# Minimum replacement time of a sacrificial adlayer under diffusion control

A planar metal surface carries a sacrificial adlayer of $G$ moles per unit area. At time $t=0$ it meets a solution of noble ions, which take electrons from the adlayer and deposit, while the sacrificial atoms dissolve. The shortest time in which diffusion can supply enough noble ions to consume the whole adlayer is

$$
t_{\min}=\frac{\pi}{D}\left(\frac{mG}{2nc}\right)^2 .
$$

The derivation has four parts: an electron balance fixes how many noble ions are needed, the diffusion equation gives the supply to a surface that reacts at once, equating the two gives the time, and a bound shows that no other surface kinetics is faster.

## Symbols and premises

| Symbol | Meaning |
|---|---|
| $x$ | distance from the surface into the solution, $x\ge 0$ |
| $u(x,t)$ | concentration of noble ions |
| $c$ | initial, uniform concentration of noble ions |
| $D$ | diffusivity of noble ions |
| $G$ | initial amount of sacrificial atoms per area |
| $m$ | electrons released per sacrificial atom |
| $n$ | electrons taken up per noble atom |
| $J(t)$ | flux of noble ions into the surface, positive towards the surface |
| $N(t)$ | noble ions consumed per area up to time $t$ |

The premises are:

1. **Closed electron budget.** No external current flows. All electrons released by the adlayer reduce noble ions, and all electrons that reduce noble ions come from the adlayer. The net charge stored at the interface is the same at the start and at the end and is left out of the balance in between.
2. **Transport by diffusion.** Noble ions move by diffusion with constant $D$, without convection or migration. They are neither formed nor consumed within the solution.
3. **Planar, semi-infinite geometry.** The concentration depends on $x$ and $t$, the solution fills $x>0$, and the surface stays at $x=0$.
4. **Sudden start.** At $t=0$ the concentration is $c$ at every $x>0$.
5. **Immediate reaction.** As long as some adlayer is left, each noble ion that reaches any point of the surface reacts at once.

Premise 5 is used for the limiting case and is dropped again in the proof of the minimum.

## Step 1: How many noble ions are needed

With M for the sacrificial metal and P for the noble one, the two half-reactions are

$$
\mathrm{M}\rightarrow \mathrm{M}^{m+}+m\,e^-,\qquad
\mathrm{P}^{n+}+n\,e^-\rightarrow \mathrm{P}.
$$

If the noble ion is a complex, $\mathrm{P}^{n+}$ denotes the oxidation state of its metal atom, and each complex contains one such atom.

Complete consumption of the adlayer releases $mG$ moles of electrons per area. Reduction of $N$ moles of noble ions per area takes up $nN$. By premise 1 the two amounts are equal, so the required uptake is

$$
N_{\mathrm{req}}=\frac{m}{n}\,G .
$$

This number follows from the electron budget and does not depend on the speed of the reaction.

## Step 2: The concentration profile

Conservation of noble ions together with Fick's law gives

$$
\frac{\partial u}{\partial t}=D\,\frac{\partial^2 u}{\partial x^2},\qquad x>0 .
$$

The initial condition is $u(x,0)=c$, and far from the surface $u\to c$. Immediate reaction means that no noble ions accumulate at the surface, hence $u(0,t)=0$ for as long as adlayer remains.

These conditions contain no length of their own. This suggests a profile that depends on $x$ and $t$ through one dimensionless variable:

$$
u(x,t)=c\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
$$

The derivatives of $\eta$ are $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$. Therefore

$$
\frac{\partial u}{\partial t}=-\frac{c\,\eta}{2t}\,f'(\eta),\qquad
D\frac{\partial^2u}{\partial x^2}=\frac{c}{4t}\,f''(\eta).
$$

Equating the two and multiplying by $4t/c$ yields

$$
f''+2\eta f'=0 .
$$

Multiplication by $e^{\eta^2}$ turns the left side into a total derivative, $(e^{\eta^2}f')'=0$. One integration gives $f'=Ae^{-\eta^2}$. A second one, with $f(0)=0$, gives

$$
f(\eta)=A\int_0^\eta e^{-y^2}\,dy .
$$

Both the initial condition and the condition far from the surface require $f\to1$ as $\eta\to\infty$. Since the integral from zero to infinity is $\sqrt\pi/2$, the constant is $A=2/\sqrt\pi$, and

$$
u(x,t)=c\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).
$$

This function is bounded and satisfies all the conditions. Bounded solutions of this diffusion problem are unique, so it is the required profile.

## Step 3: Flux and accumulated uptake

The diffusive flux in the direction of increasing $x$ is $-D\,\partial u/\partial x$. The flux into the surface has the opposite sign:

$$
J(t)=D\left.\frac{\partial u}{\partial x}\right|_{x=0}
=D\,c\,\frac{2}{\sqrt\pi}\,\frac{1}{2\sqrt{Dt}}
=c\sqrt{\frac{D}{\pi t}} .
$$

The flux diverges as $t\to0$, but its integral is finite:

$$
N(t)=\int_0^t c\sqrt{\frac{D}{\pi s}}\;ds
=2c\sqrt{\frac{Dt}{\pi}} .
$$

The amount missing from the solution provides a second route to the same result. Per unit area it is

$$
\int_0^\infty (c-u)\,dx
=2c\sqrt{Dt}\int_0^\infty \operatorname{erfc}(\eta)\,d\eta .
$$

Integration by parts gives

$$
\int_0^\infty \operatorname{erfc}(\eta)\,d\eta
=\frac{2}{\sqrt\pi}\int_0^\infty \eta\,e^{-\eta^2}\,d\eta
=\frac1{\sqrt\pi},
$$

because the boundary term $\eta\operatorname{erfc}(\eta)$ vanishes at both ends. The depletion of the solution is thus $2c\sqrt{Dt/\pi}$, equal to the uptake at the surface.

## Step 4: The replacement time

The adlayer is used up when the accumulated uptake reaches the required uptake:

$$
2c\sqrt{\frac{D\,t_{\min}}{\pi}}=\frac{mG}{n} .
$$

Both sides are positive. Division by $2c$, squaring, and multiplication by $\pi/D$ give

$$
\boxed{\,t_{\min}=\frac{\pi}{D}\left(\frac{mG}{2nc}\right)^2\,}
$$

The boundary condition $u(0,t)=0$ has been used up to this moment and not beyond it. What happens at the surface after the adlayer is gone has no influence on the result.

A length makes the formula easier to read. Let

$$
\ell=\frac{mG}{nc},\qquad\text{so that}\qquad t_{\min}=\frac{\pi\ell^2}{4D}.
$$

A layer of fresh solution of thickness $\ell$ contains the number of noble ions needed for the replacement. The time is proportional to $\ell^2$. Doubling $c$ therefore divides it by four, while doubling $D$ divides it by two.

## Step 5: Why this time is a minimum

Now drop premise 5 and let the surface react at any finite or changing rate. The surface concentration $u(0,t)$ is then some function of time, set by the kinetics. Define its deficit

$$
g(t)=c-u(0,t).
$$

A concentration cannot be negative, so $g(t)\le c$. Let $g$ be continuous for $t>0$, with an integrable derivative and a starting value $g(0^+)$, which may differ from zero.

The deficit $c-u(x,t)$ obeys the same linear diffusion equation and starts from zero throughout the solution. Its response to a sum of surface changes is the sum of the individual responses. By Step 3, a step of height $c$ at time zero produces the uptake $2c\sqrt{Dt/\pi}$. A small step $dg$ at time $\tau$ therefore contributes $2\,dg\,\sqrt{D(t-\tau)/\pi}$ by time $t$. Adding the initial step and all later ones gives

$$
N(t)=2\sqrt{\frac D\pi}\left[g(0^+)\sqrt t+\int_0^t g'(\tau)\sqrt{t-\tau}\;d\tau\right].
$$

Integrate the last term by parts. Its boundary contribution is $-g(0^+)\sqrt t$, which cancels the first term. What remains is

$$
N(t)=\sqrt{\frac D\pi}\int_0^t\frac{g(\tau)}{\sqrt{t-\tau}}\;d\tau .
$$

The weight $1/\sqrt{t-\tau}$ is positive. Replacing $g$ by its upper limit $c$ can therefore not lower the integral:

$$
N(t)\le c\sqrt{\frac D\pi}\int_0^t\frac{d\tau}{\sqrt{t-\tau}}
=2c\sqrt{\frac{Dt}{\pi}} .
$$

Let $T$ be the time at which the adlayer is consumed under the chosen kinetics. Step 1 still holds, so $N(T)=mG/n$, and the bound gives

$$
\frac{mG}{n}\le2c\sqrt{\frac{DT}{\pi}}
\quad\Longrightarrow\quad
T\ge\frac{\pi}{D}\left(\frac{mG}{2nc}\right)^2=t_{\min}.
$$

Equality requires $g=c$, that is $u(0,t)=0$, throughout $0<t<T$. This is the case of immediate reaction.

**Worked check.** Let the surface concentration fall linearly from $c$ to zero during the interval from $0$ to $t$, so that $g(\tau)=c\tau/t$. With $s=t-\tau$ the uptake at the end of the interval is

$$
N(t)=\frac ct\sqrt{\frac D\pi}\int_0^t\frac{t-s}{\sqrt s}\,ds
=\frac ct\sqrt{\frac D\pi}\left(2t^{3/2}-\frac23t^{3/2}\right)
=\frac43\,c\sqrt{\frac{Dt}{\pi}} .
$$

This is two thirds of the diffusion limit, in agreement with the bound.

## Progress of the replacement

Return to immediate reaction. The consumed fraction of the adlayer at time $t\le t_{\min}$ is

$$
\theta(t)=\frac{nN(t)}{mG}=\sqrt{\frac{t}{t_{\min}}} .
$$

Setting $\theta=1/2$ gives $t=t_{\min}/4$. The first half of the adlayer thus takes one quarter of the total time, and the second half takes the other three quarters. The depleted zone grows as the reaction proceeds, and the flux falls as $1/\sqrt t$.

## Numerical illustration: palladium replacing copper on ruthenium

Consider a planar Ru surface with an underpotential-deposited Cu adlayer. It meets a solution with 1 mM of $\mathrm{PdCl_4^{2-}}$, where 1 mM equals 1 mol m⁻³.

Four chlorides with charge $-1$ and a total charge of $-2$ leave Pd in the oxidation state $+2$, so $n=2$. The model assumes that copper leaves as $\mathrm{Cu^{2+}}$, so $m=$ 2. Each Cu atom is then replaced by one Pd atom.

Two further parameters are assumed for this model system:

- areal density of the Cu adlayer: 1.5 × 10¹⁵ atoms per cm²
- diffusivity of the Pd complex: 10⁻⁵ cm² s⁻¹

Division of the areal density by the Avogadro constant gives the amount per area, $G=$ 2.49 × 10⁻⁹ mol cm⁻². The thickness of solution that holds the required Pd is

$$
\ell=\frac{mG}{nc}=\frac Gc ,
$$

which amounts to 24.9 µm. The minimum replacement time $t_{\min}=\pi\ell^2/(4D)$ is

**$t_{\min}=$ 0.487 s.**

Half of the copper is replaced after 0.122 s. At the end of the replacement $2\sqrt{Dt_{\min}}=\ell\sqrt\pi$, so the Pd concentration at the distance $\ell$ from the surface is $c\operatorname{erf}(1/\sqrt\pi)$, or 0.575 mM.

These times belong to the model with the assumed adlayer density, diffusivity and copper oxidation state. Under its premises, a contact shorter than $t_{\min}$ leaves part of the copper adlayer in place, whatever the surface kinetics.

Time $t$ is varied in the plot of the consumed fraction of the adlayer, with $c=$ 1 mM, an adlayer density of 1.5 × 10¹⁵ atoms per cm², $D=$ 10⁻⁵ cm² s⁻¹ and $m=n=2$ held fixed. Immediate reaction consumes the whole adlayer at $t_{\min}$. If the surface concentration instead falls linearly from $c$ to zero between $t=0$ and $t_{\min}$ and then stays at zero, only two thirds of the copper is replaced by $t_{\min}$, and completion comes later.

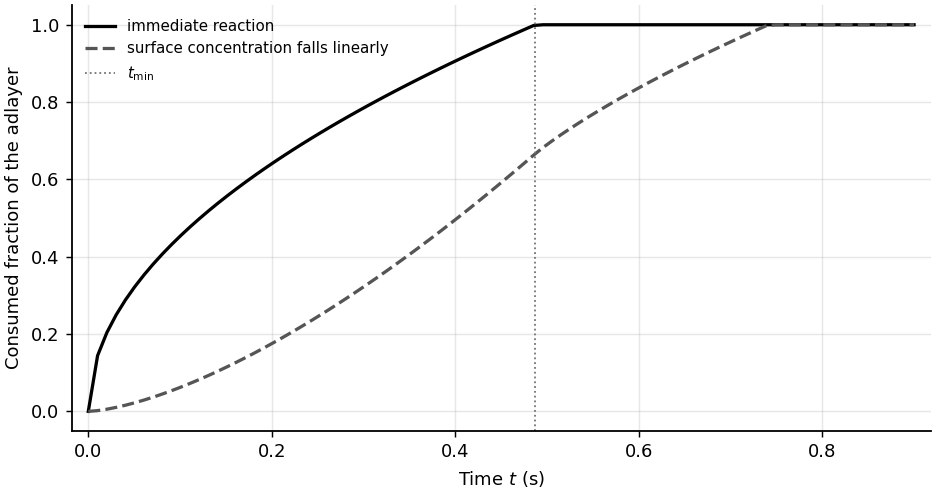

